\section*{Equivalent damage thickness from the infrared loss of methyl groups}

\subsection*{Problem}

A model SiCOH film of thickness $h=200$~nm carries Si--CH$_3$ groups at uniform density. Five identical films are exposed to an oxygen strip, each for a different time $t_i$. The area of the Si--CH$_3$ infrared band is $A_0$ before the strip and $A$ after it, and the recorded quantity is the loss $y=1-A/A_0$. The values below are made for the exercise and rounded to three decimals.

\begin{center}
\begin{tabular}{lccccc}
\hline
$i$ & 1 & 2 & 3 & 4 & 5\\
\hline
$t_i$ (s) & 5 & 10 & 20 & 40 & 80\\
$y_i$ & 0.058 & 0.089 & 0.133 & 0.171 & 0.215\\
\hline
\end{tabular}
\end{center}

The errors of the $y_i$ are independent, with zero mean and standard deviation $\sigma=0.002$, rounding included. The times are taken as free of error.

Wanted: the penetration length $L$ of the oxygen radicals, the rate $a$ of methyl removal at the surface, the errors of both, and the depth of the damage after a strip of $t_*=30$~s. All results are those of the model set out next.

\subsection*{Model}

The depth $x$ runs from $0$ at the surface to $h$ at the substrate. The premises are:
\begin{enumerate}
\item The film is neither etched nor shrunk by the strip.
\item Radicals of density $n$ diffuse with coefficient $D$ and are lost on the pore walls with lifetime $\tau$. Both are constants, independent of the methyl content, and the reaction with methyl groups is left out of the radical balance.
\item The radical profile is stationary during the strip, with surface density $n_0$. The solution that decays with depth is used throughout the film.
\item Methyl groups react at first order, with rate $kn$ per group. The fraction that remains is $c(x,t)$, with $c(x,0)=1$.
\item Each remaining group adds the same amount to the band area, whatever its depth.
\end{enumerate}

Premises 2 and 3 give $D\,n''=n/\tau$, so
\begin{equation}
n(x)=n_0\,e^{-x/L},\qquad L=\sqrt{D\tau}.
\end{equation}
Premise 4 reads $\partial c/\partial t=-knc$ and integrates to
\begin{equation}\label{eq:profile}
c(x,t)=\exp\left(-T e^{-x/L}\right),\qquad T=at,\qquad a=kn_0 .
\end{equation}
The surface dose $T$ is dimensionless; the fraction left at the surface is $e^{-T}$. The four constants $D,\tau,k,n_0$ enter through $L$ and $a$, so these two are the unknowns of the problem.

\subsection*{Forward problem}

Define the equivalent damage thickness $d$ as the thickness of a layer, fully stripped of methyl, that gives the same infrared loss. By premise 5,
\begin{equation}
y=\frac{d}{h},\qquad d=\int_0^h\left[1-c(x,t)\right]dx .
\end{equation}
Substitute the local dose $u=Te^{-x/L}$, for which $dx=-L\,du/u$:
\begin{equation}\label{eq:finite}
d=L\left[\mathrm{Ein}(T)-\mathrm{Ein}\left(Te^{-h/L}\right)\right],\qquad
\mathrm{Ein}(T)=\int_0^T\frac{1-e^{-u}}{u}\,du .
\end{equation}
The integrand lies between $0$ and $1$, hence $0<\mathrm{Ein}(v)<v$ for $v>0$. Dropping the second term gives the thick-film result
\begin{equation}\label{eq:main}
d=L\,\mathrm{Ein}(T),
\end{equation}
which exceeds \eqref{eq:finite} by less than $LTe^{-h/L}$. The inversion uses \eqref{eq:main}; the bound is checked once $L$ and $a$ are known.

Term-by-term integration gives the series
\begin{equation}\label{eq:series}
\mathrm{Ein}(T)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}T^m}{m\,m!}=T-\frac{T^2}{4}+\frac{T^3}{18}-\dots
\end{equation}
With Euler's constant $\gamma=0.5772$, the standard relation to the exponential integral is
\begin{equation}\label{eq:log}
\mathrm{Ein}(T)=\gamma+\ln T+\mathrm{E}_1(T),\qquad
0<\mathrm{E}_1(T)=\int_T^\infty\frac{e^{-u}}{u}\,du<\frac{e^{-T}}{T}.
\end{equation}
At small dose $d\simeq Lat$, linear in time. At large dose $d\simeq L(\gamma+\ln at)$, and each doubling of the time adds $L\ln 2$.

\subsection*{Two exposures: existence and uniqueness}

One loss fixes the product $L\,\mathrm{Ein}(at)$, and every $a>0$ has an $L$ that reproduces it. A second exposure is therefore needed. Introduce
\begin{equation}\label{eq:eta}
g(T)=\frac{d\,\mathrm{Ein}}{d\ln T}=1-e^{-T},\qquad
\eta(T)=\frac{d\ln\mathrm{Ein}}{d\ln T}=\frac{g(T)}{\mathrm{Ein}(T)} .
\end{equation}
By \eqref{eq:series}, $\eta=1-T/4+O(T^2)$ at small dose. By \eqref{eq:log}, $\eta\to0$ as $T\to\infty$.

Claim: $\eta$ falls strictly with $T$. Put $u=sT$ in the definition of $\mathrm{Ein}$:
\begin{equation}
\frac{1}{\eta(T)}=\int_0^1\frac{g(sT)}{g(T)}\,\frac{ds}{s},\qquad
\frac{d}{d\ln T}\ln\frac{g(sT)}{g(T)}=\varphi(sT)-\varphi(T),
\end{equation}
where $\varphi(v)=v/(e^v-1)$. The function $\varphi$ falls strictly, because $1/\varphi$ is a power series with positive coefficients. For $0<s<1$ the integrand thus rises with $T$, which proves the claim.

Take two exposures with $r=t_j/t_i>1$ and write $T_i=at_i$, $\eta_i=\eta(T_i)$. Both $L$ and $h$ cancel from the ratio of the losses:
\begin{equation}\label{eq:ratio}
\rho=\frac{y_j}{y_i}=\frac{\mathrm{Ein}(rT_i)}{\mathrm{Ein}(T_i)},\qquad
\frac{d\ln\rho}{d\ln T_i}=\eta_j-\eta_i<0 .
\end{equation}
The ratio falls from $r$ at $T_i\to0$ to $1$ at $T_i\to\infty$. A solution exists if and only if $1<\rho<r$, and it is then unique. The parameters follow as $a=T_i/t_i$ and $L=hy_i/\mathrm{Ein}(T_i)$.

Exposures 1 and 5 have $r=16$ and $\rho=3.71$, inside the allowed interval. The root of \eqref{eq:ratio} is $T_1=1.30$, so that
\begin{equation}
a=0.260\ \mathrm{s^{-1}},\qquad L=11.9\ \mathrm{nm}.
\end{equation}

\subsection*{Two exposures: errors}

All errors are carried to first order, with the coefficients evaluated at the inferred parameters. For now $h$ is held fixed. Let $\epsilon_i=\delta y_i/y_i$. The logarithmic differential of $y_i=(L/h)\,\mathrm{Ein}(at_i)$ is
\begin{equation}
\epsilon_i=\delta\ln L+\eta_i\,\delta\ln a .
\end{equation}
Solve the pair of equations for $i$ and $j$:
\begin{equation}\label{eq:pair}
\delta\ln a=\frac{\epsilon_i-\epsilon_j}{\eta_i-\eta_j},\qquad
\delta\ln L=\frac{\eta_i\epsilon_j-\eta_j\epsilon_i}{\eta_i-\eta_j}.
\end{equation}
Independent errors add in quadrature:
\begin{equation}
\frac{\sigma_a}{a}=\frac{\sigma}{\eta_i-\eta_j}\sqrt{\frac{1}{y_i^2}+\frac{1}{y_j^2}},\qquad
\frac{\sigma_L}{L}=\frac{\sigma}{\eta_i-\eta_j}\sqrt{\frac{\eta_j^2}{y_i^2}+\frac{\eta_i^2}{y_j^2}} .
\end{equation}
Here $\eta_1=0.746$ and $\eta_5=0.277$, which give $\sigma_a/a=7.6\,\%$ and $\sigma_L/L=2.5\,\%$.

The factor $1/(\eta_i-\eta_j)$ amplifies the errors of the data. At the inferred rate it is 2.1 for exposures 1 and 5, and 6.6 for the neighbouring exposures 1 and 2.

If both doses are small, $\eta_i-\eta_j\simeq(r-1)T_i/4$. At fixed relative errors of the data, $\sigma_a/a$ and $\sigma_L/L$ then grow as $1/T_i$. The sum of the two expressions \eqref{eq:pair} stays finite:
\begin{equation}
\delta\ln(La)\to\frac{r\epsilon_i-\epsilon_j}{r-1}\qquad(T_i\to0).
\end{equation}
Weak exposures thus determine the product $La$. To separate its factors, the data must reach doses at which $y(t)$ bends.

\subsection*{All five exposures}

Write $\ell=L/h$, $f_i=\mathrm{Ein}(at_i)$ and $g_i=g(at_i)$. For any two sets of five values let $S_{pq}=\sum_i p_iq_i$. The errors have equal variance, so minimise
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^5\left(y_i-\ell f_i\right)^2 .
\end{equation}
By \eqref{eq:eta}, the derivatives of $\ell f_i$ with respect to $\ln\ell$ and $\ln a$ are $\ell f_i$ and $\ell g_i$. The normal equations are therefore
\begin{equation}\label{eq:normal}
\sum_i(y_i-\ell f_i)f_i=0,\qquad \sum_i(y_i-\ell f_i)g_i=0 .
\end{equation}
The first gives $\ell$; inserted in the second, it leaves one equation for $a$:
\begin{equation}
\ell=\frac{S_{yf}}{S_{ff}},\qquad S_{yf}S_{fg}=S_{yg}S_{ff}.
\end{equation}
The minimum of $\chi^2$ in the interval $1/10\le T_1\le10$ lies at the root $T_1=1.246$, with $\ell=0.06004$. The fitted values are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & $T_i$ & $\eta_i$ & $\ell f_i$ & $(y_i-\ell f_i)/\sigma$\\
\hline
1 & 1.25 & 0.754 & 0.0567 & $0.65$\\
2 & 2.49 & 0.605 & 0.0910 & $-0.98$\\
3 & 4.98 & 0.455 & 0.1311 & $0.93$\\
4 & 9.97 & 0.348 & 0.1727 & $-0.84$\\
5 & 19.9 & 0.280 & 0.2143 & $0.35$\\
\hline
\end{tabular}
\end{center}

To carry the errors through, linearise \eqref{eq:normal} about error-free data, for which the residuals vanish:
\begin{equation}
\ell\begin{pmatrix}S_{ff}&S_{fg}\\ S_{fg}&S_{gg}\end{pmatrix}
\begin{pmatrix}\delta\ln\ell\\ \delta\ln a\end{pmatrix}
=\begin{pmatrix}\sum_i f_i\,\delta y_i\\ \sum_i g_i\,\delta y_i\end{pmatrix}.
\end{equation}
Lagrange's identity and $g_i=\eta_if_i$ turn the determinant of the matrix into
\begin{equation}
\Delta=S_{ff}S_{gg}-S_{fg}^2=\sum_{i<j}f_i^2f_j^2\,(\eta_i-\eta_j)^2 .
\end{equation}
Since $\eta$ falls strictly, $\Delta>0$ as soon as two times differ. Inversion gives
\begin{equation}\label{eq:response}
\begin{aligned}
\delta\ln\ell&=\frac{1}{\ell\Delta}\sum_i\left(S_{gg}f_i-S_{fg}g_i\right)\delta y_i,\\
\delta\ln a&=\frac{1}{\ell\Delta}\sum_i\left(S_{ff}g_i-S_{fg}f_i\right)\delta y_i .
\end{aligned}
\end{equation}
Average the squares and the product of these, using $\langle\delta y_i\,\delta y_j\rangle=\sigma^2\delta_{ij}$. At fixed $h$, $\delta\ln\ell=\delta\ln L$, and
\begin{equation}\label{eq:cov}
\frac{\sigma_L^2}{L^2}=\frac{\sigma^2S_{gg}}{\ell^2\Delta},\qquad
\frac{\sigma_a^2}{a^2}=\frac{\sigma^2S_{ff}}{\ell^2\Delta},\qquad
\langle\delta\ln L\;\delta\ln a\rangle=-\frac{\sigma^2S_{fg}}{\ell^2\Delta}.
\end{equation}
The sums are $S_{ff}=28.973$, $S_{fg}=10.677$ and $S_{gg}=4.3348$, with $\Delta=11.6$. The parameters and their standard deviations are
\begin{equation}
L=(12.01\pm0.24)\ \mathrm{nm},\qquad
a=(0.249\pm0.013)\ \mathrm{s^{-1}} .
\end{equation}
The relative errors, $2.0\,\%$ and $5.3\,\%$, are both smaller than those from exposures 1 and 5 alone. The correlation coefficient is $-S_{fg}/\sqrt{S_{ff}S_{gg}}=-0.95$: an overestimate of $L$ tends to come with an underestimate of $a$.

Check of the fit. To first order, the residual vector is the error vector minus its orthogonal projection on the plane spanned by $(f_i)$ and $(g_i)$. Three of five components survive, so the mean of $\chi^2$ is $3$. The data give $\chi^2=3.1$, and no residual reaches $2\sigma$.

The loss $y$ is plotted against the exposure time on a logarithmic axis, with the five readings, the fit for $\ell=0.06004$ and $a=0.249\ \mathrm{s^{-1}}$, and its large-dose form $\ell\,(\gamma+\ln at)$. The longer exposures follow this straight line, on which each doubling of the time adds $\ell\ln 2=0.042$ to the loss. At short times the fit bends away from the line, and at $t_1$ it lies $4.4\,\sigma$ above it.

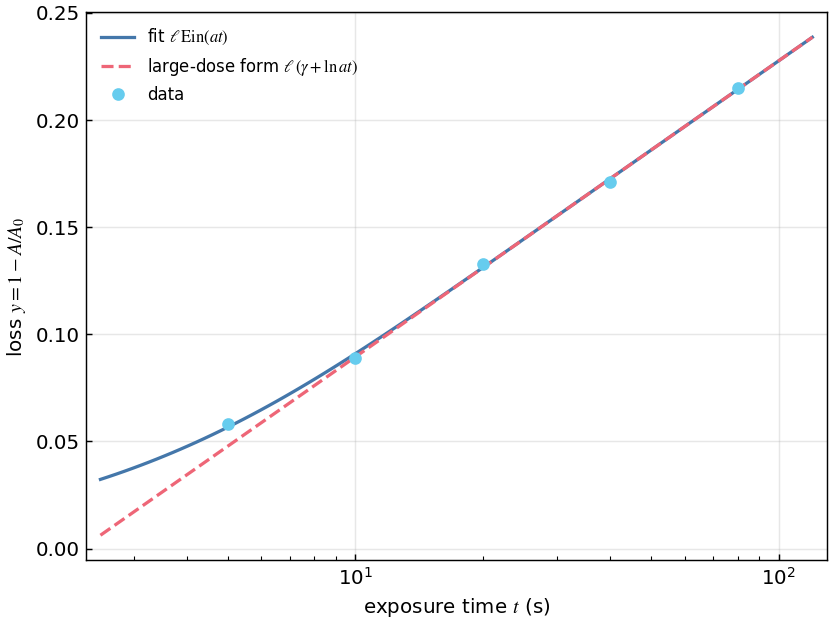

Check of the thick-film form. The fit gives $h/L=16.7$. The term dropped from \eqref{eq:finite} changes each $y_i$ by less than $\ell\,T_5e^{-h/L}$, which is below $10^{-3}\sigma$.

\subsection*{Errors common to all readings}

Thickness. The fit yields $\ell$ and $a$ without use of $h$. An error in $h$ leaves $a$ unchanged and passes into $L=\ell h$ with the same relative size. For an assumed standard deviation $\sigma_h=2$~nm, independent of the errors of the $y_i$, the total error of $L$ is
\begin{equation}
\sqrt{\sigma_L^2+\ell^2\sigma_h^2}=0.27\ \mathrm{nm}.
\end{equation}

Baseline. Let an offset $b$ be added to every $y_i$. Put $\delta y_i=b$ in \eqref{eq:response}:
\begin{equation}
\begin{aligned}
\delta\ln L&=\frac{b}{\ell\Delta}\Big(S_{gg}\sum_if_i-S_{fg}\sum_ig_i\Big),\\
\delta\ln a&=\frac{b}{\ell\Delta}\Big(S_{ff}\sum_ig_i-S_{fg}\sum_if_i\Big).
\end{aligned}
\end{equation}
An assumed $b=0.002$ shifts $L$ by $-0.37\,\%$ and $a$ by $4.5\,\%$. In the limit where all doses are large, $g_i\to1$, and the shifts become $\delta\ln L=0$ and $\delta\ln a=b/\ell$. The offset is then absorbed in the rate and leaves no trace in the residuals.

\subsection*{Damage after the strip of duration $t_*$}

Let a length $q$ depend on the parameters with $\delta q=L\,(P\,\delta\ln L+Q\,\delta\ln a)$. By \eqref{eq:cov}, its variance from the independent errors of the $y_i$ is
\begin{equation}\label{eq:pred}
\sigma_q^2=\frac{h^2\sigma^2}{\Delta}\left(S_{gg}P^2-2S_{fg}PQ+S_{ff}Q^2\right).
\end{equation}

Equivalent thickness. The dose is $T_*=at_*=7.47$. For $q=d$, equation \eqref{eq:main} gives $P=\mathrm{Ein}(T_*)$ and $Q=g(T_*)$, so
\begin{equation}
d=(31.08\pm0.19)\ \mathrm{nm}.
\end{equation}
Without the cross term of \eqref{eq:pred} the error would come out as 0.89~nm. Because of the negative correlation, $d$ has a smaller relative error than either $L$ or $a$. The thickness error adds $d\,\sigma_h/h=0.31$~nm in quadrature, more than the band areas contribute.

Profile. By \eqref{eq:profile}, a fraction $\theta$ of the methyl groups remains at the depth
\begin{equation}
x_\theta=L\ln\frac{T}{\ln(1/\theta)},\qquad T\ge\ln(1/\theta).
\end{equation}
For this length $P=x_\theta/L$ and $Q=1$. Half of the groups remain at $x_{1/2}=(28.55\pm0.19)$~nm. For $T\ge\ln10$, which $T_*$ satisfies, the width of the transition is independent of the dose:
\begin{equation}
x_{9/10}-x_{1/10}=L\ln\frac{\ln10}{\ln(10/9)}=(37.0\pm0.8)\ \mathrm{nm}.
\end{equation}
After this strip the transition is wider than $d$ itself.

Loss beyond $d$. By \eqref{eq:main} and \eqref{eq:log}, the local dose at $x=d$ is
\begin{equation}
u_d=Te^{-\mathrm{Ein}(T)}=e^{-\gamma-\mathrm{E}_1(T)}<e^{-\gamma}.
\end{equation}
The fraction of groups left there, $e^{-u_d}$, therefore exceeds $\exp(-e^{-\gamma})=0.570$ in the thick-film limit $h\to\infty$. The substitution that led to \eqref{eq:finite}, applied to $x>d$ in the thick film, gives a loss $L\,\mathrm{Ein}(u_d)$ from that region. Its share of the total is $\mathrm{Ein}(u_d)/\mathrm{Ein}(T)$. After the strip of 30~s, $19\,\%$ of the lost methyl groups come from depths greater than the equivalent damage thickness.